The monolayer point of a BET dose, and the bare surface that remains there

Result

Let x = p/p₀ be the reduced pressure of a vapour and c the constant of the BET model. The mean adsorbed amount equals one molecule per site at

x₁ = 1/(1 + √c).

At this pressure the fraction of sites without any molecule is

b₁ = 1/(1 + √c).

The two numbers are equal. A dose of one monolayer by amount is therefore not a closed monolayer for any finite c.

1. Premises and conventions

(a) The surface has M equivalent sites per area. Each site carries a vertical stack of n = 0, 1, 2, … molecules. The height has no upper bound.

(b) Different stacks do not interact.

(c) The first molecule of a stack has the partition function q₁. Each higher molecule has the partition function q_L. Binding energies are included in both.

(d) The liquid is assigned the same q_L per molecule: K molecules of liquid have the partition function q_L^K, independent of pressure.

(e) The vapour is an ideal gas. Surface and vapour are in equilibrium at a fixed temperature T.

(f) c = q₁/q_L > 0 does not depend on pressure or coverage. The pressure range is 0 < x < 1.

Notation: μ is the chemical potential, λ = exp(μ/kT), P_n is the probability that a site carries n molecules, and N = Σ n P_n is the mean amount in monolayers. "One monolayer" means N = 1, that is, M molecules per area. "Bare" means n = 0.

2. Weight of a stack

A stack with n ≥ 1 has the grand canonical weight

λⁿ q₁ q_Lⁿ⁻¹ = (q₁/q_L)(λq_L)ⁿ = c (λq_L)ⁿ.

The bare site has weight 1.

The product λq_L follows from the liquid. By (d) its free energy is −K kT ln q_L, so its chemical potential is −kT ln q_L. Hence λ = 1/q_L in the liquid.

At p = p₀ liquid and vapour coexist, so the vapour has this same λ. For an ideal gas at fixed T, μ = constant + kT ln p, so λ is proportional to p. Together:

λq_L = p/p₀ = x.

The weights are therefore 1 for n = 0 and c xⁿ for n ≥ 1.

3. Normalisation and bare fraction

By (b) the grand partition function factorises into one factor per site:

Ξ = 1 + c Σ xⁿ (n from 1 to ∞).

The geometric series converges for 0 < x < 1 and equals x/(1 − x). Thus

Ξ = 1 + cx/(1 − x) = [1 + (c − 1)x]/(1 − x).   (1)

The bare fraction is the weight 1 divided by Ξ:

P₀ = (1 − x)/[1 + (c − 1)x].   (2)

The covered fraction is

1 − P₀ = cx/[1 + (c − 1)x].   (3)

4. Mean amount

Look at covered sites alone. Their weights c xⁿ, n ≥ 1, normalise to

P(n | covered) = (1 − x) xⁿ⁻¹.

The constant c has cancelled: the covered fraction (3) depends on both c and x, while the height distribution of covered stacks depends on x alone. The mean of this geometric distribution is

(1 − x) Σ n xⁿ⁻¹ = (1 − x)/(1 − x)² = 1/(1 − x).

The mean over all sites is the covered fraction times the mean height of a covered stack:

N = (1 − P₀)/(1 − x).   (4)

Inserting (3) gives the BET isotherm:

N = cx/{(1 − x)[1 + (c − 1)x]}.   (5)

5. There is one monolayer point

The mean is N = Σ n w_n xⁿ / Σ w_n xⁿ, with w₀ = 1 and w_n = c for n ≥ 1. Differentiating the quotient gives

x dN/dx = ⟨n²⟩ − ⟨n⟩² = Var(n).   (6)

For 0 < x < 1 several heights have nonzero probability, so Var(n) > 0 and N rises strictly with x. From (5), N → 0 for x → 0 and N → ∞ for x → 1. A continuous, strictly rising function with these limits takes the value 1 once.

6. Position of the monolayer point

Set N = 1 in (4):

1 − P₀ = 1 − x, hence P₀ = x.   (7)

So the equality of bare fraction and reduced pressure comes before any quadratic equation is solved. It is the condition N = 1 itself.

To find x, write (7) as an equality of odds:

P₀/(1 − P₀) = x/(1 − x).

From (2) and (3) the left side is (1 − x)/(cx). Therefore

(1 − x)/(cx) = x/(1 − x),
(1 − x)² = c x².

Both 1 − x and x are positive, so the positive square root applies:

1 − x = √c x,
x₁ = 1/(1 + √c).   (8)

By (7) the bare fraction is

b₁ = P₀(x₁) = 1/(1 + √c).   (9)

No division by c − 1 occurred, so c = 1 is included; it gives x₁ = b₁ = 1/2.

Direct check of (9) with (2): at x₁ the numerator is 1 − x₁ = √c/(1 + √c). The denominator is 1 + (c − 1)/(1 + √c) = 1 + (√c − 1) = √c. The quotient is 1/(1 + √c).

7. Where the missing molecules are

At x₁ the numerator 1 + (c − 1)x in (1) is √c and the denominator is 1 − x₁ = √c/(1 + √c), so Ξ = 1 + √c. The height distribution follows:

P₀ = 1/(1 + √c),
P_n = c/(1 + √c)ⁿ⁺¹ for n ≥ 1.

In particular

P₁ = c/(1 + √c)²,
P(n ≥ 2) = √c/(1 + √c)².   (10)

The last line is the remainder 1 − P₀ − P₁. Over the common denominator (1 + √c)² its numerator is

(1 + √c)² − (1 + √c) − c = √c.

The number of molecules per site that sit in the second and higher layers is the total minus the first layer:

N − (1 − P₀) = P₀ when N = 1.

Each bare site is thus balanced, on average, by one molecule stacked above a first layer. The dose has the right amount and the wrong distribution.

8. Sensitivity of the dose

Pressure. Take the logarithm of (5) and differentiate:

d ln N/d ln x = 1/(1 − x) − (c − 1)x/[1 + (c − 1)x].

At x₁ the first term is (1 + √c)/√c and the second is (√c − 1)/√c. Their difference is

d ln N/d ln x = 2/√c at x₁.   (11)

A small relative pressure error δ changes the amount by (2/√c) δ to first order. Since N = 1 there, (6) also gives Var(n) = 2/√c.

Constant c. At fixed x,

∂ ln N/∂ ln c = 1 − cx/[1 + (c − 1)x] = P₀.   (12)

The bare fraction is therefore also the relative sensitivity of the amount to c. At the monolayer point it equals 1/(1 + √c).

9. Designing for a small bare fraction

Route A: keep N = 1 and change the surface. Solving (9) for c gives

c = (1/b − 1)² = (1 − b)²/b².   (13)

Replacing b by b/2 multiplies c by [(2 − b)/(1 − b)]². Since (2 − b)/(1 − b) = 1 + 1/(1 − b) > 2, halving the bare fraction takes more than a fourfold c.

Route B: keep c and raise the pressure. Set P₀ = b in (2) and solve for x:

b + b(c − 1)x = 1 − x,
x_b = (1 − b)/[1 + (c − 1)b].   (14)

Then 1 − x_b = cb/[1 + (c − 1)b], and (4) gives the amount

N_b = (1 − b)[1 + (c − 1)b]/(cb).   (15)

For b < b₁ this exceeds 1, because P₀ falls and N rises with x. The price of fewer bare sites is a thicker mean dose.

10. Reading the bare fraction from an isotherm

Let A = MN be the measured amount per area. From (5),

x/[A(1 − x)] = 1/(Mc) + [(c − 1)/(Mc)] x.   (16)

The left side plotted against x is a straight line with intercept a = 1/(Mc) and slope g = (c − 1)/(Mc). Adding them gives a + g = 1/M. Dividing them gives g/a = c − 1. Hence

M = 1/(a + g), c = 1 + g/a, b₁ = 1/[1 + √(1 + g/a)].

A consistency test follows. Find the pressure at which the measured amount A equals the fitted M. If the data obey the model, this pressure is 1/(1 + √c) with the fitted c.

11. Energy form

Add one premise: q₁ = j₁ exp(E₁/kT) and q_L = j_L exp(E_L/kT), where E₁ and E_L are the binding energies in the first and in higher layers, and j₁ = j_L. With Δ = E₁ − E_L,

c = exp(Δ/kT), b₁ = 1/[1 + exp(Δ/2kT)].   (17)

The square root has halved the energy in the exponent. For Δ > 0 independent of temperature, the bare fraction at N = 1 rises with T.

12. Numerical illustration: H₂O on silicon nitride before HF vapour

Model surface: a silicon nitride surface takes up H₂O at 298 K and is then exposed to HF vapour. Assumed parameters are c = 30, a saturation pressure p₀ = 3000 Pa and a site density M = 10¹⁵ cm⁻². The results below belong to this model.

Monolayer point, from (8):
x₁ = 0.154, or p = 463 Pa.

Distribution at this point, from (9) and (10):

n = 0 (bare): 15.4 %
n = 1: 71.5 %
n ≥ 2: 13.1 %

The bare sites number 1.54 × 10¹⁴ cm⁻². By section 7, an equal number of H₂O molecules per area sits above the first layer. If the stacks keep their equilibrium distribution until the HF arrives, this fraction of sites meets the HF without water, although the mean dose is one monolayer.

Uncertainty in c: for assumed bounds c = 25 and c = 36, the bare fraction at N = 1 is 16.7 % and 14.3 %. The value for c = 30 lies between them.

Pressure error: a pressure 5 % too high raises the amount by 1.83 % according to (11). The full isotherm (5) gives 1.81 %.

Now require a bare fraction of 5 %.

Route A, one monolayer on a different surface: (13) demands c = 361. With (17), the energy difference Δ must grow from 87.3 meV to 151 meV.

Route B, the same surface at higher pressure: (14) gives x = 0.388, or p = 1160 Pa. By (15) the mean dose is then 1.55 monolayers.

The bare fraction P₀ is plotted against the mean amount N for the model surface with c = 30 and for the surface of route A with c = 361. At one monolayer the first surface still has 15.4 % bare sites, while the second just meets the required 5 %. The first surface reaches this value only at N = 1.55, which is route B.

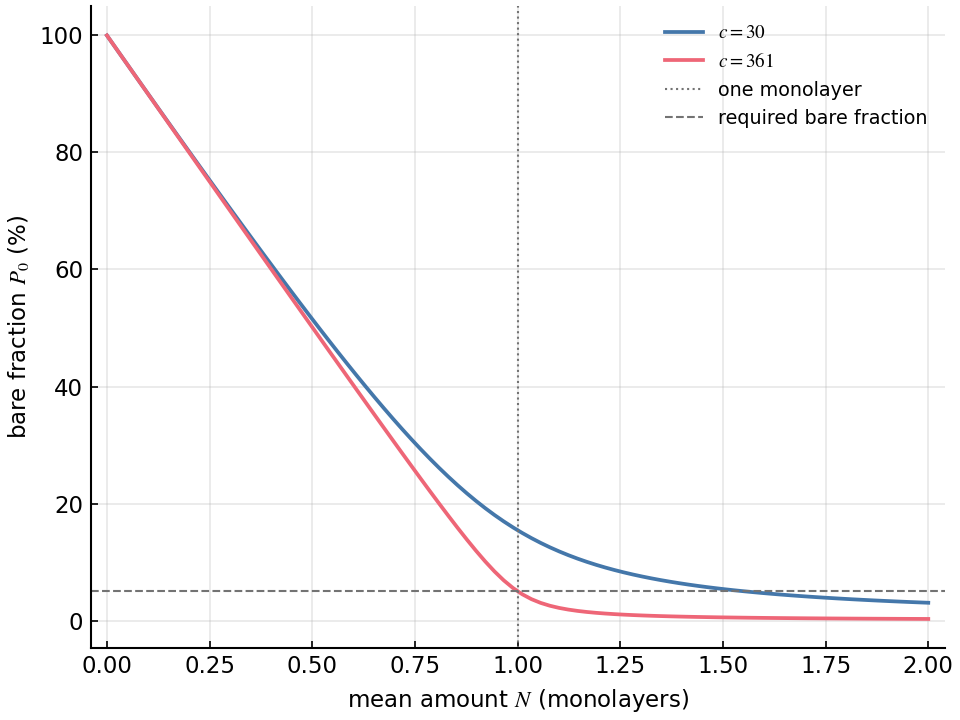

